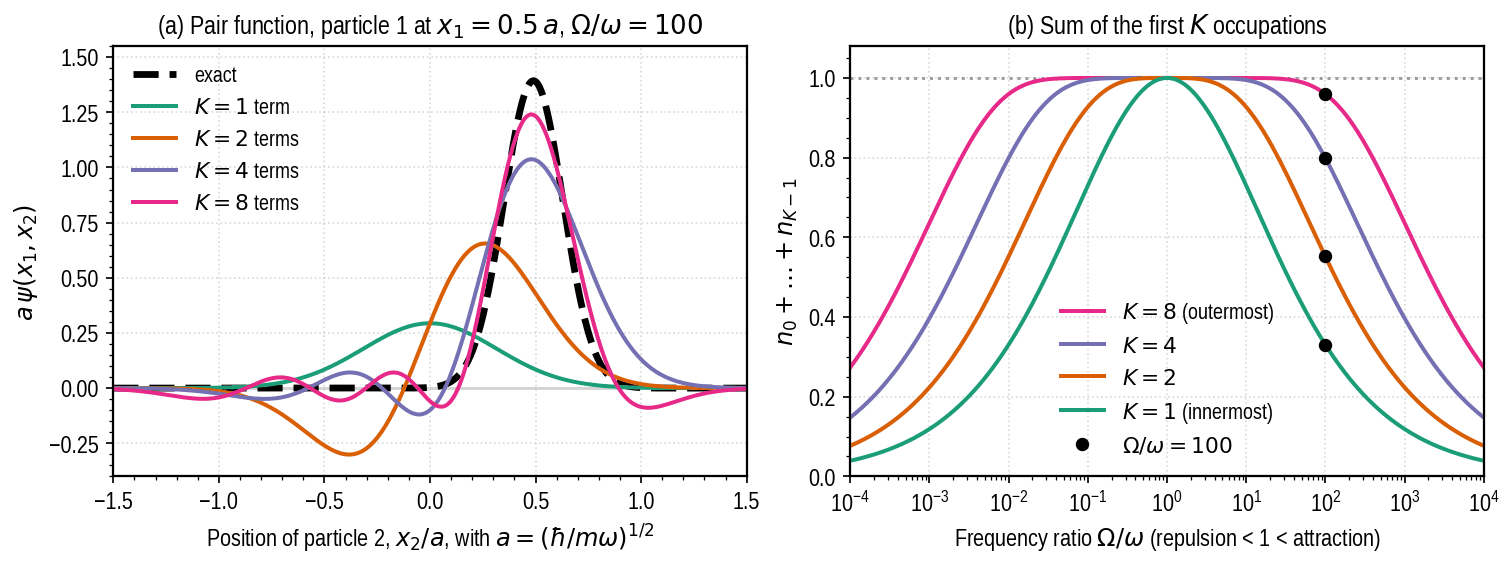

How many products of one-particle orbitals does it take to reproduce a correlated pair function to 1%? The exactly solvable test case is the ground state of two particles in a harmonic trap of frequency $\omega$, joined by a model spring that gives their relative motion the frequency $\Omega$. Its normalized pair function $\psi$ is expanded in natural orbitals, $\psi=\sum_k c_k\phi_k(x_1)\phi_k(x_2)$, with occupations $n_k=c_k^2$ that fall geometrically.

Cutting the sum after $K$ terms therefore loses a weight $1-S_K=q^K$, where $S_K$ is the height in panel (b) and $q$ is the ratio of successive occupations. Doubling $K$ squares the loss: compare the black dots on the blue and magenta curves.

**Reading 1.** The blue dot ($K=4$, $\Omega/\omega=100$) lies at $S_4=0.80\pm0.01$. The root-mean-square error of the function, taken over both coordinates and relative to its norm, is $\sqrt{1-S_K}$, already 45% here. In panel (a), it shows as the blue curve's low peak and its ripples on the left, where the exact function is practically zero. An error of 1% requires $q^K=10^{-4}$:

$$K=4\,\frac{\ln 10^{-4}}{\ln 0.20}=22.9\pm0.7,$$

so 23 or 24 terms.

**Reading 2.** At the right edge, $\Omega/\omega=10^4$, the magenta curve ($K=8$) has dropped to $0.27\pm0.01$:

$$K=8\,\frac{\ln 10^{-4}}{\ln 0.73}\approx234\pm11.$$

A hundredfold larger frequency ratio costs about ten times as many terms. This is square-root growth, and $\sqrt{\omega/\Omega}$ is also the width of the pair function in the relative coordinate divided by its width in the centre-of-mass coordinate. Better orbitals can't lower the bill: for a given $K$, natural orbitals already give the smallest mean-square error of any sum of $K$ products.